# Edelstein spin density from a six-state Rashba model

## Statement

Electrons of charge $-e$ and effective mass $m$ move in the $xy$ plane with

$$H=\frac{\hbar^2k^2}{2m}+\alpha\,(k_y\sigma_x-k_x\sigma_y),\qquad \alpha>0 .$$

Both Rashba branches are occupied, the temperature is zero, and the disorder is weak, short-ranged and independent of spin. To first order in the in-plane field $\mathbf E$ and to leading order in the lifetime $\tau$, the spin density is

$$\boxed{\;\mathbf S=\frac{m\alpha e\tau}{2\pi\hbar^3}\,\mathbf E\times\hat{\mathbf z}\;}$$

Here $\mathbf S=\tfrac12\langle\boldsymbol\sigma\rangle$ per area, so spin is counted in units of $\hbar$. The vector lies in the plane, perpendicular to $\mathbf E$; for $\mathbf E$ along $+x$ it points along $-y$.

A model with six states, namely three directions of motion on each of two Fermi circles, gives this same expression.

## The model

**Branches.** With $\mathbf k=k\,\mathbf n$ and $\lambda=\pm1$, the energies are $\hbar^2k^2/2m+\lambda\alpha k$, and the spin expectation $\langle\boldsymbol\sigma\rangle$ is $\lambda\,\mathbf n\times\hat{\mathbf z}$. Define $k_\alpha=m\alpha/\hbar^2$. At a Fermi energy $E_F>0$, measured from the crossing at $k=0$,

$$k_\lambda=k_0-\lambda k_\alpha,\qquad k_0=\sqrt{k_\alpha^2+2mE_F/\hbar^2}.$$

Both branches have the Fermi velocity $v=\hbar k_0/m$. Their densities of states are $N_\lambda=N_0k_\lambda/k_0$, with $N_0=m/(2\pi\hbar^2)$.

**Directions.** Each Fermi circle is represented by $M=3$ unit vectors $\mathbf n_j$ at the angles $0$, $2\pi/3$ and $4\pi/3$. Each state carries the weight $N_\lambda/M$. The three vectors satisfy

$$\frac1M\sum_j\mathbf n_j=0,\qquad \frac1M\sum_j\mathbf n_j(\mathbf n_j\cdot\mathbf a)=\frac{\mathbf a}{2}$$

for every in-plane vector $\mathbf a$.

**Scattering.** Uncorrelated impurities of density $n_i$ have the potential $u\,\delta(\mathbf r-\mathbf R)$. The squared spin overlap of two states is $(1+\lambda\lambda'\mathbf n_j\cdot\mathbf n_{j'})/2$, so the golden rule gives

$$\Gamma_{\lambda j\to\lambda'j'}=\frac{1}{M\tau}\,\frac{k_{\lambda'}}{k_0}\,\frac{1+\lambda\lambda'\,\mathbf n_j\cdot\mathbf n_{j'}}{2},\qquad \frac1\tau=\frac{2\pi}{\hbar}n_iu^2N_0 .$$

Since $k_++k_-=2k_0$, the total rate out of each state is $1/\tau$. The use of rates between branch states takes $\hbar/\tau$ to be small against both the branch splitting and $E_F$.

## Proof

Write the change in occupation as $\delta f=g_{\lambda j}\,(-\partial f_0/\partial\varepsilon)$. With the force $\mathbf F=-e\mathbf E$, the stationary linear Boltzmann equation is

$$v\,\mathbf F\cdot\mathbf n_j=\sum_{\lambda'j'}\Gamma_{\lambda j\to\lambda'j'}\,(g_{\lambda j}-g_{\lambda'j'}).$$

**Reduction to two unknowns.** Insert $g_{\lambda j}=\tau G_\lambda\,\mathbf F\cdot\mathbf n_j$. The two direction averages leave

$$G_\lambda-\frac{\lambda}{4}\sum_{\lambda'}\lambda'\frac{k_{\lambda'}}{k_0}G_{\lambda'}=v .$$

Hence $G_\lambda=v+\lambda B$, where $B$ obeys

$$B=\frac14\sum_{\lambda'}\lambda'\Bigl(1-\lambda'\frac{k_\alpha}{k_0}\Bigr)(v+\lambda'B)=\frac12\Bigl(B-\frac{k_\alpha}{k_0}v\Bigr).$$

This gives $B=-vk_\alpha/k_0=-\alpha/\hbar$, and therefore

$$G_\lambda=\frac{\hbar k_\lambda}{m},\qquad g_{\lambda j}=\frac{\hbar\tau}{m}\,k_\lambda\,\mathbf F\cdot\mathbf n_j .$$

Scattering connects all six states, so the solution is unique up to a common constant. Conservation of electron number sets that constant to zero.

**Spin density.** Summing the spins with their weights gives

$$\mathbf S=\frac12\sum_{\lambda j}\frac{N_\lambda}{M}\,g_{\lambda j}\,\lambda\,\mathbf n_j\times\hat{\mathbf z}
=\frac{N_0\hbar\tau}{4mk_0}\,(k_+^2-k_-^2)\,\mathbf F\times\hat{\mathbf z}.$$

With $k_+^2-k_-^2=-4k_0k_\alpha$ and $\mathbf F=-e\mathbf E$, this is the stated result.

**Role of scattering into a state.** If the terms $g_{\lambda'j'}$ are dropped from the Boltzmann equation, then $G_\lambda=v$ for both branches. The sum $\sum_\lambda\lambda k_\lambda G_\lambda$ becomes $-2k_\alpha v$ instead of $-4k_\alpha v$, and the spin density is half the correct one.

**Why three directions.** Consider two opposite directions $\pm\hat{\mathbf x}$ with the field along $x$. The states $(+,\hat{\mathbf x})$ and $(-,-\hat{\mathbf x})$ share one spin and do not scatter into the other two. Multiplying the Boltzmann equation by $k_\lambda$ and summing over this pair cancels the right side, because $k_\lambda\Gamma_{\lambda j\to\lambda'j'}$ is symmetric. The left side is $F_xv(k_+-k_-)\neq0$, so no stationary state exists. With a single direction, the same sum over both branches gives $\mathbf F\cdot\mathbf n\,v(k_++k_-)$, which also excludes a stationary state for a field along $\mathbf n$. Three is thus the smallest number of equally spaced directions that works for every field direction.

## Numbers for a LaAlO$_3$/SrTiO$_3$ model

The electron gas is modelled by one orbital band. The area of an interface cell is taken as $a^2$, with the compiled room-temperature lattice constant of SrTiO$_3$, $a=$ 3.905 Å (Yubo Zhang 2017). The assumed parameters are a filling of 0.05 electrons per cell, $m=$ 0.7 $m_e$, $\alpha=$ 50 meV Å and $\tau=$ 1 ps. The field is 1000 V/m along $+x$.

The electron density is $n=(k_+^2+k_-^2)/(4\pi)=(k_0^2+k_\alpha^2)/(2\pi)$, which fixes $k_0$:

- $n=$ 3.28 × 10¹³ cm$^{-2}$ and $E_F=$ 112 meV
- $k_+=$ 1.39 nm$^{-1}$ and $k_-=$ 1.48 nm$^{-1}$
- $\hbar/\tau=$ 0.658 meV, against a branch splitting $2\alpha k_+=$ 13.9 meV
- $eE\tau/\hbar=$ 0.00152 nm$^{-1}$, against $k_\alpha=$ 0.0459 nm$^{-1}$

Numerical solution of the six coupled equations gives the following table.

| $\lambda$ | angle | $g_{\lambda j}$ (meV) | contribution to $S_y$ (cm$^{-2}$) |
|---|---|---|---|
| $+$ | $0$ | −0.2297 | 5.417 × 10⁹ |
| $+$ | $2\pi/3$ | 0.1148 | 1.354 × 10⁹ |
| $+$ | $4\pi/3$ | 0.1148 | 1.354 × 10⁹ |
| $-$ | $0$ | −0.2449 | −6.158 × 10⁹ |
| $-$ | $2\pi/3$ | 0.1224 | −1.539 × 10⁹ |
| $-$ | $4\pi/3$ | 0.1224 | −1.539 × 10⁹ |

The branches contribute with opposite signs. The outer circle, $\lambda=-1$, prevails and sets the direction of $\mathbf S$.

## Comparison with the general statement

For the full electron gas, the average over $j$ becomes $\int_0^{2\pi}d\theta/(2\pi)$. The two averages used in the proof keep their values, $0$ and $\mathbf a/2$. The equations for $G_\lambda$ and the sum for $\mathbf S$ are therefore unchanged, which proves the general statement under its stated premises.

| Calculation | $S_y$ (cm$^{-2}$) |
|---|---|
| six states, numerical solution | −1.1106 × 10⁹ |
| full circles, angular integral | −1.1106 × 10⁹ |
| $-m\alpha eE\tau/(2\pi\hbar^3)$ | −1.1106 × 10⁹ |

Per interface cell, the magnitude is 1.69 × 10⁻⁶ in units of $\hbar$. This value belongs to the model with its assumed parameters.

Inserting the expression for $\tau$ gives

$$|\mathbf S|=\frac{\alpha eE}{2\pi n_iu^2}.$$

For fixed impurities and fixed $\alpha$, the spin density thus depends on neither the effective mass nor the electron density, as long as the premises hold.

The filling is varied in the plot of $S_y$ and its two branch contributions, with $m=$ 0.7 $m_e$, $\alpha=$ 50 meV Å, $\tau=$ 1 ps and a field of 1000 V/m along $+x$ held fixed. Both contributions grow in magnitude with the filling, but their sum stays constant.

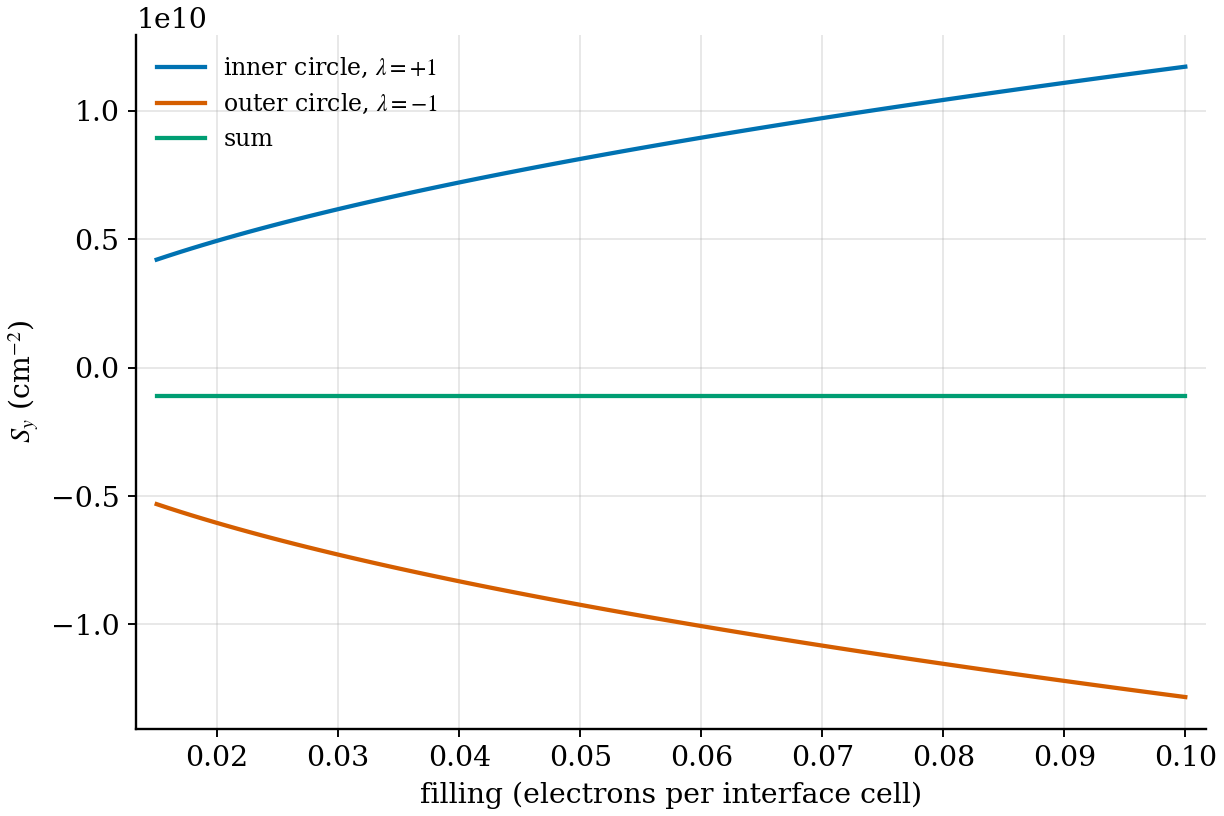

